\section*{Comments on the effective solubility of HF}

\paragraph{On what is claimed.}
Hydrogen fluoride at partial pressure $p$ stands over water of acidity $h=[\mathrm{H^+}]$. The total dissolved fluoride $C_T$ counts fluorine atoms, in moles per volume of liquid. With the Henry solubility $H$, the acid constant $K_a$, the constant $K_2$ of $\mathrm{HF+F^-\rightleftharpoons HF_2^-}$ and the ion product $K_w$ of water,
\begin{equation}
C_T=Hp\left(1+\frac{K_a}{h}\right)+\frac{2K_2K_a(Hp)^2}{h}.
\label{total}
\end{equation}
In unbuffered water the acidity is itself fixed by the gas:
\begin{equation}
h^2=K_w+K_a\,Hp\,(1+K_2Hp).
\label{acid}
\end{equation}
The effective solubility is $H_{\mathrm{eff}}=C_T/p$. Below, $u=Hp$.

\paragraph{On units.}
$H$ is concentration per pressure, $K_a$ is a concentration, $K_2$ an inverse concentration and $K_w$ a squared concentration. Each term of (\ref{total}) is then a concentration.

\subsection*{First derivation: mass action and two balances}

\paragraph{On the symbol $H$.}
Henry's law is applied to the undissociated molecule alone:
\begin{equation}
[\mathrm{HF}]=Hp=u .
\label{henry}
\end{equation}
Dissociation does not lower $[\mathrm{HF}]$ here. The gas is held at $p$, so it replaces each molecule that ionises until (\ref{henry}) holds again. The ions are therefore an addition to $u$, not a share of it.

\paragraph{On the two fluoride ions.}
The law of mass action for $\mathrm{HF\rightleftharpoons H^++F^-}$ and for the bifluoride step gives
\begin{equation}
[\mathrm{F^-}]=\frac{K_au}{h},\qquad
[\mathrm{HF_2^-}]=K_2[\mathrm{HF}][\mathrm{F^-}]=\frac{K_2K_au^2}{h}.
\label{ions}
\end{equation}
One factor $u$ in the bifluoride term comes from the fluoride ion, the other from the molecule that joins it. That is the origin of the square of the pressure.

\paragraph{On the factor 2.}
Each bifluoride ion holds two fluorine atoms, so the fluorine balance reads
\begin{equation}
C_T=[\mathrm{HF}]+[\mathrm{F^-}]+2[\mathrm{HF_2^-}].
\label{fluorine}
\end{equation}
Insertion of (\ref{henry}) and (\ref{ions}) gives (\ref{total}). Nothing has been said about what sets $h$, so the formula covers buffered and unbuffered liquid alike.

\paragraph{On the missing factor 2.}
The same ion carries one negative charge. In the charge balance it therefore enters once. Let $q$ be the concentration of inert singly charged cations minus that of inert singly charged anions. With $[\mathrm{OH^-}]=K_w/h$,
\begin{equation}
h+q=\frac{K_w}{h}+\frac{K_au}{h}+\frac{K_2K_au^2}{h}.
\label{charge}
\end{equation}
Deionised water has $q=0$. Multiplication by $h$ then gives (\ref{acid}), whose positive root is the acidity.

\paragraph{On the degree of the equation.}
Because $p$ is prescribed, $u$ is a known number and the right side of (\ref{acid}) is known before $h$ is. A square root suffices. This completes the first derivation.

\subsection*{Second derivation: counting particles in an open volume}

\paragraph{On the starting point.}
This route uses no mass-action law and no list of species concentrations. It sums the statistical weights of all neutral populations of a liquid volume $V$ and reads off mean numbers. Put $v=N_AV$, so that $v$ times a molar concentration is a number of particles. The populations are $N_0$ of HF, $N_F$ of $\mathrm{F^-}$, $N_B$ of $\mathrm{HF_2^-}$, $N_O$ of $\mathrm{OH^-}$ and $N_+$ of $\mathrm{H^+}$.

\paragraph{On the weights.}
For independent solutes with standard chemical potentials $\mu_i^\circ$ at the standard concentration $c^\circ$, species $i$ contributes
\begin{equation}
\frac{\left(v c^\circ e^{-\mu_i^\circ/RT}\right)^{N_i}}{N_i!}.
\end{equation}
The volume exchanges HF with the gas and $\mathrm{H_2O}$ with the solvent. Each HF taken up brings a factor $\lambda=e^{\mu/RT}$, where $\mu$ is the chemical potential of HF in the gas. Each water molecule brings $\lambda_w=e^{\mu_w/RT}$. Now $\mathrm{F^-}$ is one HF less a proton, $\mathrm{HF_2^-}$ is two HF less a proton, and $\mathrm{OH^-}$ is one water less a proton. The weights per unit $v$ are therefore
\begin{equation}
\begin{array}{ll}
u=c^\circ\lambda e^{-\mu_0^\circ/RT}, & x_+=c^\circ e^{-\mu_+^\circ/RT},\\[4pt]
x_F=c^\circ\lambda e^{-\mu_F^\circ/RT}, & x_B=c^\circ\lambda^2e^{-\mu_B^\circ/RT},\\[4pt]
x_O=c^\circ\lambda_we^{-\mu_O^\circ/RT}. &
\end{array}
\label{weights}
\end{equation}

\paragraph{On the constants.}
Here the constants are names for free-energy differences:
\begin{equation}
\begin{array}{l}
K_a=c^\circ e^{-(\mu_+^\circ+\mu_F^\circ-\mu_0^\circ)/RT},\\[4pt]
K_2=(1/c^\circ)\,e^{-(\mu_B^\circ-\mu_0^\circ-\mu_F^\circ)/RT},\\[4pt]
K_w=(c^\circ)^2e^{-(\mu_+^\circ+\mu_O^\circ-\mu_w)/RT}.
\end{array}
\end{equation}
For an ideal gas $\mu=\mu_g^\circ+RT\ln(p/p^\circ)$, with $p^\circ$ the standard pressure. Hence $u=Hp$ with $H=(c^\circ/p^\circ)e^{(\mu_g^\circ-\mu_0^\circ)/RT}$. Multiplying the weights in (\ref{weights}) gives
\begin{equation}
x_+x_F=K_au,\qquad x_+x_B=K_2K_au^2,\qquad x_+x_O=K_w.
\label{products}
\end{equation}

\paragraph{On neutrality.}
Let $Q=qv$ be the fixed net number of inert positive charges. The allowed populations obey $N_-=N_++Q$, where $N_-=N_F+N_B+N_O$. By the multinomial theorem, the sum over the three anions at fixed $N_-$ is $(vx_-)^{N_-}/N_-!$, with $x_-=x_F+x_B+x_O$. For $Q\ge0$ the grand partition function is, up to a factor independent of $\lambda$,
\begin{equation}
\Xi=e^{vu}\sum_{N=0}^{\infty}\frac{a^N b^{N+Q}}{N!\,(N+Q)!},\qquad a=vx_+,\quad b=vx_- .
\label{xi}
\end{equation}
Here $N$ stands for $N_+$. For $Q<0$ the roles of $N_+$ and $N_-$ are exchanged in what follows.

\paragraph{On counting fluorine.}
Every fluorine atom entered with one factor $\lambda$. Its mean number is therefore $\lambda\,\partial\ln\Xi/\partial\lambda$ at fixed $T$, $V$, $Q$ and $\lambda_w$. Since $u$ and $x_F$ are proportional to $\lambda$, and $x_B$ to $\lambda^2$,
\begin{equation}
vC_T=vu+\langle N_-\rangle\,\frac{x_F+2x_B}{x_-}.
\label{count}
\end{equation}
The factor 2 is now the exponent of $\lambda$ in the bifluoride weight.

\paragraph{On the mean number of anions.}
In (\ref{xi}), the factor $N(N+Q)$ cancels one step of each factorial. Shifting the summation index gives
\begin{equation}
\langle N_+N_-\rangle=ab=v^2x_+x_- .
\label{exact}
\end{equation}
To turn the mean of the product into a product of means, the variance $\sigma^2$ of $N_+$ must be bounded. As $N_--N_+$ is fixed, $\langle N_+N_-\rangle=\langle N_+\rangle\langle N_-\rangle+\sigma^2$.

\paragraph{On the bound.}
Let $P_N$ be the probability of $N$ protons. From (\ref{xi}),
\begin{equation}
(N+1)P_{N+1}=r_NP_N,\qquad r_N=\frac{ab}{N+1+Q}.
\end{equation}
Summation gives $\langle N\rangle=\langle r\rangle$ and $\langle N^2\rangle=\langle rN\rangle+\langle r\rangle$. Because $r_N$ falls as $N$ rises, Chebyshev's sum inequality gives $\langle rN\rangle\le\langle r\rangle\langle N\rangle$. Hence
\begin{equation}
\sigma^2\le\langle N_+\rangle\le\sqrt{ab}.
\label{bound}
\end{equation}
The last step follows from $\langle N\rangle^2\le\langle N^2\rangle\le\langle N(N+Q)\rangle=ab$. Thus $\sigma^2/v^2\le\sqrt{x_+x_-}/v$, which vanishes as $v\to\infty$ at fixed $q$.

\paragraph{On the result.}
In that limit, with $h=\langle N_+\rangle/v$, equations (\ref{exact}) and (\ref{products}) give
\begin{equation}
h\,\frac{\langle N_-\rangle}{v}=x_+x_-=K_w+K_au+K_2K_au^2 .
\label{hproduct}
\end{equation}
Substitution of $\langle N_-\rangle/v=x_+x_-/h$ into (\ref{count}) yields
\begin{equation}
C_T=u+\frac{x_+x_F+2x_+x_B}{h}=u+\frac{K_au+2K_2K_au^2}{h},
\end{equation}
which is (\ref{total}). For $Q=0$ the numbers $N_+$ and $N_-$ are equal, and (\ref{hproduct}) becomes (\ref{acid}). This completes the second derivation.

\subsection*{What each route assumes}

\paragraph{Shared premises.}
The gas is ideal and $p$ is the pressure of single HF molecules. Gas and liquid are in equilibrium at one temperature. The dissolved fluorine is in HF, $\mathrm{F^-}$ and $\mathrm{HF_2^-}$, and water keeps a fixed chemical potential. Equation (\ref{acid}) needs $q=0$ in addition.

\paragraph{First route.}
It assumes Henry's law and the law of mass action, with concentrations in place of activities. It takes the constants as given numbers and imposes neutrality on concentrations. It needs no molecular model.

\paragraph{Second route.}
It assumes independent solute particles, the grand canonical weights and a large volume. It imposes neutrality on every population. Mass action is an outcome: a fraction $x_F/x_-$ of the anions is fluoride, so $[\mathrm{F^-}]=x_+x_F/h=K_au/h$.

\subsection*{Once-through deionised water}

\paragraph{On the input.}
The gas holds 10 ppm HF by mole fraction at 20\,$^\circ$C and an assumed total pressure of 100 kPa, so $p=$ 1 Pa. The constants are assumed values of a model liquid: $H=$ 100 mol\,m$^{-3}$\,Pa$^{-1}$, $K_a=$ 0.7 mol\,m$^{-3}$, $K_2=$ 0.004 m$^3$\,mol$^{-1}$ and $-\log_{10}[K_w/(c^\circ)^2]=$ 14.2, with $c^\circ=$ 1000 mol\,m$^{-3}$. One mol\,m$^{-3}$ equals one mmol per litre. The water enters free of fluoride and is taken to leave in equilibrium with gas held at this $p$.

\paragraph{On the outflow.}
Equation (\ref{acid}) gives $h=$ 9.90 mol\,m$^{-3}$, or $-\log_{10}(h/c^\circ)=$ 2.00. The model liquid then contains, in mol\,m$^{-3}$:
\begin{center}
\begin{tabular}{lr}
molecular HF & 100\\
$\mathrm{F^-}$ & 7.07\\
$\mathrm{HF_2^-}$, counted as ions & 2.83\\
total fluoride $C_T$ & 112.7
\end{tabular}
\end{center}
The effective solubility is 112.7 mol\,m$^{-3}$\,Pa$^{-1}$, which exceeds $H$ by 12.7\,\%. More than half of the fluoride leaves as molecular HF.

\paragraph{On the gas equivalent.}
By the ideal gas law, the fluoride in one litre of this outflow equals the HF content of $C_TRT/p$ times that liquid volume of gas, here 275 m$^3$.

\paragraph{On changing the pressure.}
For unbuffered water, (\ref{total}) and (\ref{acid}) combine to
\begin{equation}
\frac{H_{\mathrm{eff}}}{H}=1+\frac{K_a+2K_2K_au}{\sqrt{K_w+K_au+K_2K_au^2}} .
\end{equation}
Within the stated premises this ratio tends to $1+K_a/\sqrt{K_w}$ as $u\to0$. The formula tends to $1+2\sqrt{K_aK_2}$ as $u\to\infty$. The effective solubility of HF in unbuffered water is therefore a function of the gas concentration, and a value of $H_{\mathrm{eff}}$ has to be quoted together with its $p$.

$H_{\mathrm{eff}}/H$ in unbuffered water is plotted against the HF mole fraction of the gas, with the total pressure held at 100 kPa and the constants of the model liquid unchanged. It falls steeply in dilute gas and then levels off towards $1+2\sqrt{K_aK_2}=$ 1.106. At the 10 ppm of the example it is still slightly above this limit.

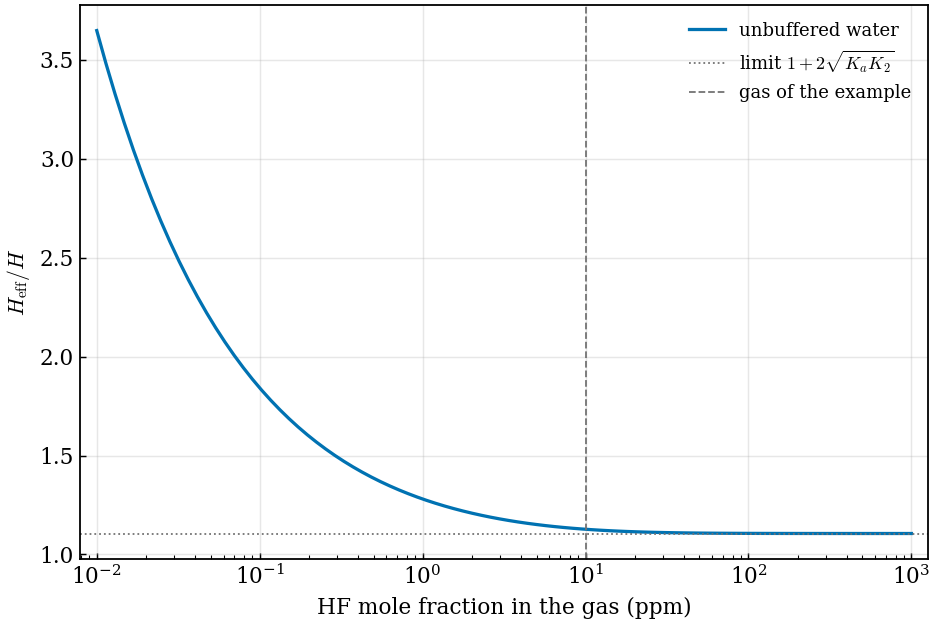

